# Optimum temperature of ozonated-water resist stripping

**Beside "rate = solubility × series conductance".** A high-velocity jet strips a resist film. Jet and surface share the temperature $T$, and the water arrives saturated with ozone at fixed ozone partial pressure. Ozone decay in the water is left out, and the surface reaction is first order. With $q,E>0$,

$$C\propto e^{q/RT},\qquad k_s=k_r\,e^{-\frac{E}{R}\left(\frac1T-\frac1{T_r}\right)},\qquad k_m=\text{const}.$$

In the steady state $k_m(C-C_i)=k_sC_i$, where $C_i$ is the ozone concentration at the film. Eliminating $C_i$ gives the strip rate

$$v=\Omega\,\frac{C}{1/k_s+1/k_m},$$

with $\Omega$ the constant film volume removed per mole of ozone consumed.

The model jet has $T_r=$ 300 K and assumed parameters $E=$ 80 kJ/mol, $q=$ 20 kJ/mol, $k_m=$ 0.1 mm/s and $k_r=$ 0.02 mm/s.

**Wrong attempt: the conclusion below is false.**

> 1. For $k_s\ll k_m$, $v\propto e^{(q-E)/RT}$, which rises with $T$.
> 2. For $k_s\gg k_m$, $v\propto e^{q/RT}$, which falls with $T$.
> 3. The peak therefore lies where the regimes meet, at $k_s=k_m$, whatever the value of $E/q$.
> 4. Hence $\frac1{T_w}=\frac1{T_r}-\frac RE\ln\frac{k_m}{k_r}$, so $T_w=$ 315.8 K. **(Wrong)**

**Beside the answer: the symptom.** A smooth interior maximum has zero slope. At $k_s=k_m$ the full rate gives

$$\frac{d\ln v}{dT}=\frac{E/2-q}{RT_w^2}=0.0241\ \mathrm{K^{-1}}.$$

The rate is still climbing at the claimed peak. The slope vanishes there if and only if $E=2q$.

**Beside line 3: the fault.** Line 3 extends two limiting laws to a point where neither holds. Their crossing would be the peak for $E>q$ if the conductance were $\min(k_s,k_m)$. In series it is $k_m/2$ at the crossing, and both resistances shape the slope. Line 1 also needs $E>q$ for its rise.

**Beside "differentiate": the mended derivation.** Put $x=k_s/k_m$. Then $v\propto e^{q/RT}\,x/(1+x)$, and $dx/dT=xE/RT^2$ gives

$$\frac{d\ln v}{dT}=\frac1{RT^2}\left(\frac{E}{1+x}-q\right).$$

The bracket falls as $T$ rises, because $x$ rises. A zero is therefore the maximum:

$$\boxed{\frac{k_s}{k_m}=\frac Eq-1}$$

Since $x>0$, this requires $E>q$; for $E\le q$ the rate falls with $T$ throughout. A finite optimum temperature also requires $E/q-1$ to lie below the high-temperature limit of $x$, $(k_r/k_m)e^{E/RT_r}$. The model jet meets both conditions. Solving for temperature,

$$\frac1{T^*}=\frac1{T_r}-\frac RE\ln\left[\frac{k_m}{k_r}\left(\frac Eq-1\right)\right].$$

**Beside "how far off?": the size of the error.** For the model jet the optimum ratio is $k_s/k_m=$ 3.0, not 1, and $T^*=$ 327.7 K. The wrong answer is 11.8 K too cold.

For the loss of rate, use $e^{q/RT}\propto x^{-q/E}$. With $s=q/E$, $v\propto x^{1-s}/(1+x)$, so

$$\frac{v(T_w)}{v(T^*)}=\frac{1}{2\,s^s(1-s)^{1-s}}=0.877.$$

Running the jet at $T_w$ gives up 12.3 % of the model's maximum strip rate.

**Beside line 3, "whatever the value of $E/q$": the peak moves.** The full series rate, divided by its own maximum, is plotted against temperature for three values of $q$, with $E=$ 80 kJ/mol, $k_m$, $k_r$ and $T_r$ held at the model jet's values. The crossing $k_s=k_m$ stays at $T_w$, but the peak lies there only for $E=2q$: it is hotter for the model jet, with $E=4q$, and colder for $E=4q/3$.

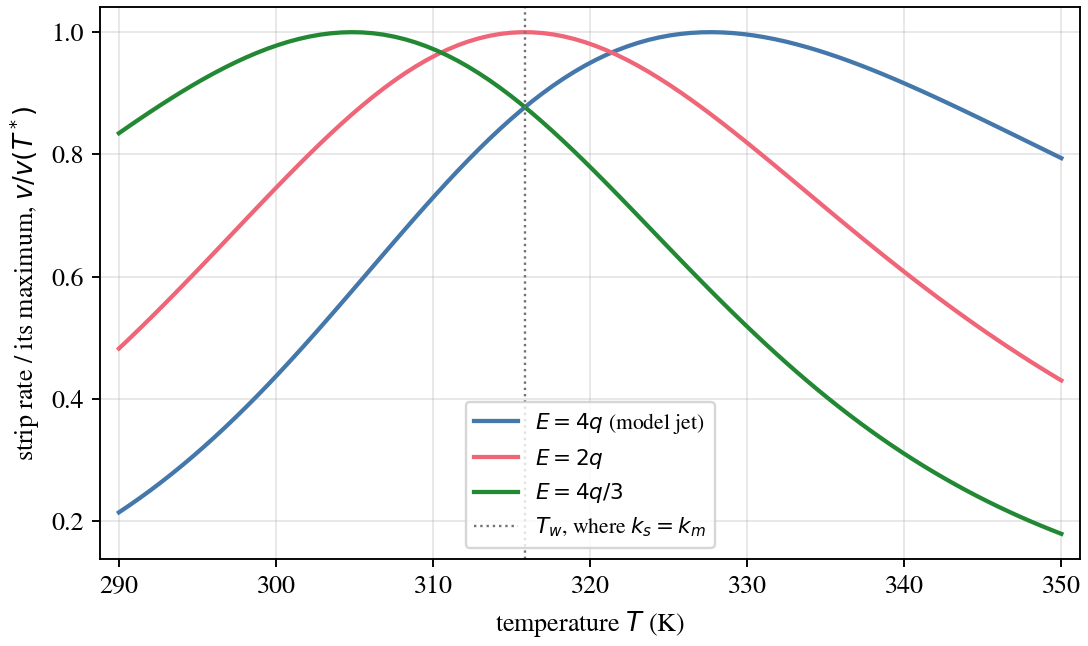

